# Exponential threading reduction in a strained-layer filter

**Student:** A SiGe filter sits inside a Ge-on-Si buffer, and threading dislocations enter it from the Ge below. I am told that their density falls exponentially with the strain the filter relaxes. Why strain, and not thickness?

**Lecturer:** Because one motion does two jobs. When a thread glides sideways, it lays down misfit dislocation, which relaxes strain, and it meets other threads, which removes threads. We write both effects per unit of glide distance and then eliminate that distance. First, the premises.

1. The filter is a (001) layer that relaxes while its upper surface is free, before the upper Ge is grown. The Ge below keeps a fixed in-plane lattice spacing.
2. $\rho$ is the number of threads that emerge per unit area of the filter surface. It equals $\rho_0$ before any relaxation.
3. Threads have Burgers vectors of type $\tfrac{a}{2}\langle 101\rangle$ inclined to the surface, and glide on $\{111\}$ planes. All such families start with equal density, and thread positions are uniform and uncorrelated throughout.
4. Every thread is mobile. While the common run distance grows by $dl$, each surviving thread glides by $dl$ in the direction that relieves the strain. Emergence points move by this glide alone: the shift of an inclined thread's emergence point as the layer thickens is neglected. No new dislocations form and none are blocked.
5. Two threads with opposite Burgers vectors annihilate when their emergence points come within a capture radius $r$. No other reaction occurs, and the short closing motion of a captured pair is not counted as run or as relaxation.

The relaxed strain $\delta$ is a positive magnitude. If the coherent filter has elastic in-plane strain of magnitude $\varepsilon_m$, and a magnitude $\varepsilon$ remains, then $\delta=\varepsilon_m-\varepsilon$.

## How many threads does a glide step remove?

**Student:** Textbook-style rate laws say $d\rho/dl=-c\,r\rho^2$. I don't want to accept $c$ as a mystery factor.

**Lecturer:** Then we count families. The inclined Burgers vectors are
$$\pm\tfrac{a}{2}[101],\quad \pm\tfrac{a}{2}[10\bar1],\quad \pm\tfrac{a}{2}[011],\quad \pm\tfrac{a}{2}[01\bar1],$$
eight in all. Take $[101]$. It lies in the planes $(11\bar1)$ and $(1\bar1\bar1)$, since its scalar product with each plane normal is zero. These planes cut the surface along $[1\bar10]$ and $[110]$, which are perpendicular. By cubic symmetry the other seven vectors behave the same way. Eight vectors with two planes each make 16 families, each of density $\rho/16$.

**Student:** A plane gives a line of travel, but not which way along it. How do you fix the sign?

**Lecturer:** Follow one dislocation upward. It rises through the Ge, runs along the lower filter interface in the glide direction $\mathbf s$, and then rises through the filter. Its misfit segment therefore has line sense $\mathbf s$ and Burgers vector $\mathbf b$. Reversing both line sense and Burgers vector describes the same dislocation. So a thread with $-\mathbf b$ on a parallel plane lays the same strain-relieving misfit line when it travels along $-\mathbf s$. Opposite Burgers vectors on parallel planes travel in opposite directions.

Now pick one thread with Burgers vector $\mathbf b$. Its possible partners have $-\mathbf b$ and form two families:

- on parallel planes, approaching with relative displacement $2\,dl$;
- on the other plane type, travelling at right angles, with relative displacement $\sqrt{1^2+1^2}\,dl=\sqrt2\,dl$.

In the frame of the chosen thread, a partner is captured if its path enters a disk of radius $r$. For relative displacement $w\,dl$, the newly swept area is the disk's width times the displacement, $2r\,w\,dl$. The expected number of captures of the chosen thread is therefore
$$
2r\left(2\cdot\frac{\rho}{16}+\sqrt2\cdot\frac{\rho}{16}\right)dl
=\frac{2+\sqrt2}{8}\,r\rho\,dl .
$$

**Student:** But each annihilation kills two threads. Have you lost a factor of 2?

**Lecturer:** No. The expression is the probability that one particular thread disappears. Multiplying by the density $\rho$ counts every disappearing thread once, including both members of each pair. If you count pairs instead, you need a factor $\tfrac12$ to avoid counting each pair twice, and then a factor 2 because each pair removes two threads. Either way,
$$
\frac{d\rho}{dl}=-c\,r\rho^2,\qquad c=\frac{2+\sqrt2}{8}. \tag{1}
$$
Every family has the same fractional loss rate, so equal densities remain equal. That makes $c$ constant during the run.

## How much strain does the same step relax?

**Student:** The misfit length added per unit area must be $\rho\,dl$. Shouldn't the relaxed strain simply be that length times the Burgers vector?

**Lecturer:** There are two corrections: the component of the Burgers vector and the direction of the misfit line.

For the component, write $b=|\mathbf b|=a/\sqrt2$. A misfit line along $[1\bar10]$ relieves normal strain along $[110]$. The useful part of $\tfrac a2[101]$ is its projection on the unit vector $[110]/\sqrt2$:
$$
b_{\rm eff}=\frac a2[101]\cdot\frac{[110]}{\sqrt2}
=\frac{a}{2\sqrt2}=\frac b2 .
$$

**Student:** The vector also has a component along the misfit line. Does that not shear the layer?

**Lecturer:** One family does, but its companion cancels it. The plane $(11\bar1)$ also contains $[011]$. The vectors $[101]$ and $[011]$ have equal projections on $[110]$, so their threads glide in the same direction. Their projections on $[1\bar10]$ are equal and opposite. With equal densities and equal runs, the average in-plane shear vanishes. The same pairing holds on the other planes. The component normal to the surface does not enter the in-plane strain.

For the direction, each Burgers vector has one glide plane for each of the two perpendicular misfit directions. Half of the threads thus lay lines along $[1\bar10]$, and half along $[110]$. Consider just one set. If its total length in an area $A$ is $L$, its number of lines per unit distance across the lines is $L/A$. Each line contributes a displacement $b_{\rm eff}$, so the average strain across the lines is $b_{\rm eff}L/A$.

In a step $dl$, each set gains length per area $\rho\,dl/2$. Both in-plane directions therefore relax equally:
$$
\frac{d\delta}{dl}=\frac{\rho\,b_{\rm eff}}{2}. \tag{2}
$$

**Student:** And when two threads annihilate, do we subtract their misfit lines?

**Lecturer:** No. Their misfit segments join at the interface and remain there. Annihilation stops further deposition by those two threads, but leaves their earlier contribution to $\delta$ in place. That is why equation (2) adds strain at the current density and contains no loss term.

## Where does the exponential come from?

**Student:** Here I object. Equation (1) is second order in density. Its solution should be an algebraic decay, not an exponential.

**Lecturer:** As a function of run distance, it is algebraic. Dividing (1) by $-\rho^2$ gives
$$
\frac{d}{dl}\left(\frac1\rho\right)=c\,r .
$$
With constant $r$ and $\rho(0)=\rho_0$, integration gives
$$
\rho(l)=\frac{\rho_0}{1+c\,r\rho_0l}. \tag{3}
$$
But the strain does not grow in proportion to $l$, because fewer threads are left to produce it. Insert (3) into (2) and integrate from $\delta=0$:
$$
\delta(l)=\frac{b_{\rm eff}}2\int_0^l
\frac{\rho_0\,dt}{1+c\,r\rho_0t}
=\frac{b_{\rm eff}}{2c\,r}\ln(1+c\,r\rho_0l). \tag{4}
$$
The algebraic decay in (3) and the logarithm in (4) combine into an exponential. Solving (4) for the bracket gives
$$
1+c\,r\rho_0l=\exp\left(\frac{2c\,r\delta}{b_{\rm eff}}\right),
$$
and substitution in (3) yields
$$
\boxed{\rho=\rho_0\exp\left(-\frac{2c\,r\delta}{b_{\rm eff}}\right)}. \tag{5}
$$

**Student:** Can I see that without solving for the run distance?

**Lecturer:** Yes. Since $\rho>0$, equation (2) makes $\delta$ increase strictly with $l$, so $\delta$ can replace $l$ as the independent variable. Divide (1) by (2):
$$
\frac{d\rho}{d\delta}
=\frac{-c\,r\rho^2}{\rho b_{\rm eff}/2}
=-\frac{2c\,r}{b_{\rm eff}}\rho .
$$
One power of $\rho$ cancels. It cancels because a denser population both reacts more often and relaxes strain faster. What remains is a first-order law in strain, whose solution is (5).

For our slip geometry, $b_{\rm eff}=b/2$ and the value of $c$ in (1) give
$$
\kappa\equiv\frac{2c\,r}{b_{\rm eff}}
=\frac{2+\sqrt2}{2}\,\frac rb,
\qquad \rho=\rho_0e^{-\kappa\delta}.
$$

## Does thickness really drop out?

**Student:** A thicker filter can relax more. Surely thickness matters.

**Lecturer:** It can matter through $\delta$. Let $h$ be the filter thickness and let $\delta(h)$ describe the relaxation during growth. The chain rule gives
$$
\frac{d\rho}{dh}=-\kappa\rho\,\frac{d\delta}{dh}.
$$
Since emergence points move by glide alone (premise 4), a further nanometre that relaxes no strain brings no threads together and removes none. Two filters with the same $\rho_0$, $\kappa$ and final $\delta$ have the same final density, even if their thicknesses differ.

**Student:** Suppose the capture radius itself changes as the layer grows. Then your argument has a hole.

**Lecturer:** Then premise 5 must be changed from a constant $r$ to a radius that varies along the relaxation path. Let it vary slowly, $|dr/dl|\ll1$, and neglect the effect of this change on the area newly covered by the capture disk in a step. That area is then still $2r\,w\,dl$, with the current $r$. Equation (1) keeps its form, and its division by (2) integrates to
$$
\rho=\rho_0\exp\left[-\frac{2c}{b_{\rm eff}}
\int_0^\delta r(\delta')\,d\delta'\right].
$$
If $r$ depends on thickness, the thickness history enters through this integral. With constant $r$, the integral is $r\delta$, and (5) returns.

**Student:** Could I then reach any density I like by letting the threads run farther?

**Lecturer:** The available strain sets a limit. Glide in premise 4 relieves strain, so it ends at the latest when $\varepsilon=0$. Hence $\delta\le\varepsilon_m$ and
$$
\rho\ge\rho_0e^{-\kappa\varepsilon_m}.
$$
There is also a cost in distance. From (4), the run needed for a chosen relaxation is
$$
l=\frac{e^{\kappa\delta}-1}{c\,r\rho_0}. \tag{6}
$$
If the density stayed at $\rho_0$, equation (2) would give the shorter run $l_0=2\delta/(\rho_0b_{\rm eff})=\kappa\delta/(c\,r\rho_0)$. The inequality $e^x-1>x$ for $x>0$ shows that thread loss lengthens the run.

## A filter with numbers

**Student:** Let's test it on the SiGe filter. What do we need?

**Lecturer:** We use a model filter with an assumed Burgers vector magnitude $b=$ 0.4 nm and an assumed constant capture radius $r=$ 100 nm. The exercise gives an incoming density $\rho_0=$ 10⁸ $\mathrm{cm^{-2}}$, a coherent strain magnitude $\varepsilon_m=$ 0.8 %, and a made-up final diffraction reading of $\varepsilon=$ 0.3 %.

The relaxed strain is the difference, $\delta=$ 0.500 %. The slip geometry gives $b_{\rm eff}=$ 0.200 nm and $c=$ 0.427. Therefore
$\kappa=$ 427, and the exponent is $\kappa\delta=$ 2.13.

**Student:** So equation (5) gives a final density of 1.18 × 10⁷ $\mathrm{cm^{-2}}$, a reduction by a factor of 8.45.

**Lecturer:** Yes. Equation (6) gives the required run per surviving thread: $l=$ 175 µm. At constant initial density it would have been $l_0=$ 50 µm.

With thread loss, the required run rises ever more steeply with relaxed strain, whereas at constant density it rises only in proportion. The plot shows both runs, $l$ and $l_0$, against $\delta$ for fixed $\rho_0=$ 10⁸ $\mathrm{cm^{-2}}$, $r=$ 100 nm and $b=$ 0.4 nm. The curves start out together, but at the marked strain of our filter $l$ is already 3.5 times $l_0$.

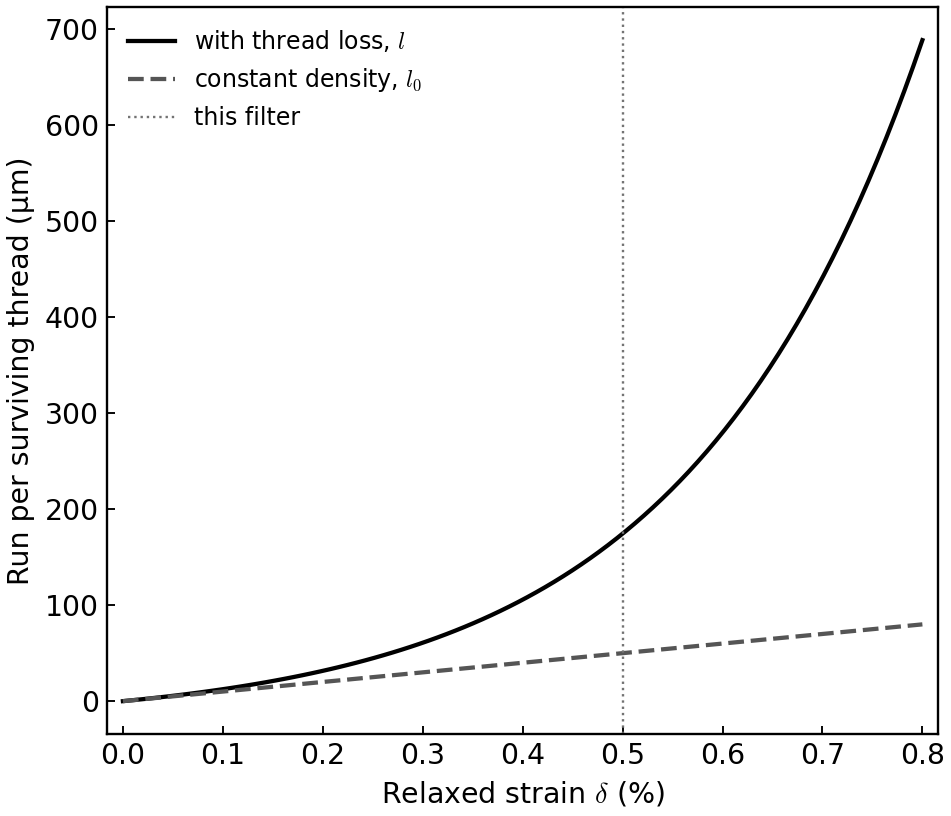

**Student:** And if the filter relaxed completely?

**Lecturer:** Then $\delta=\varepsilon_m$, and the density would be 3.29 × 10⁶ $\mathrm{cm^{-2}}$. That is the lower limit for this model filter. We never entered its thickness: the measured strain difference, together with $r$, $b$ and the slip geometry, fixed the reduction.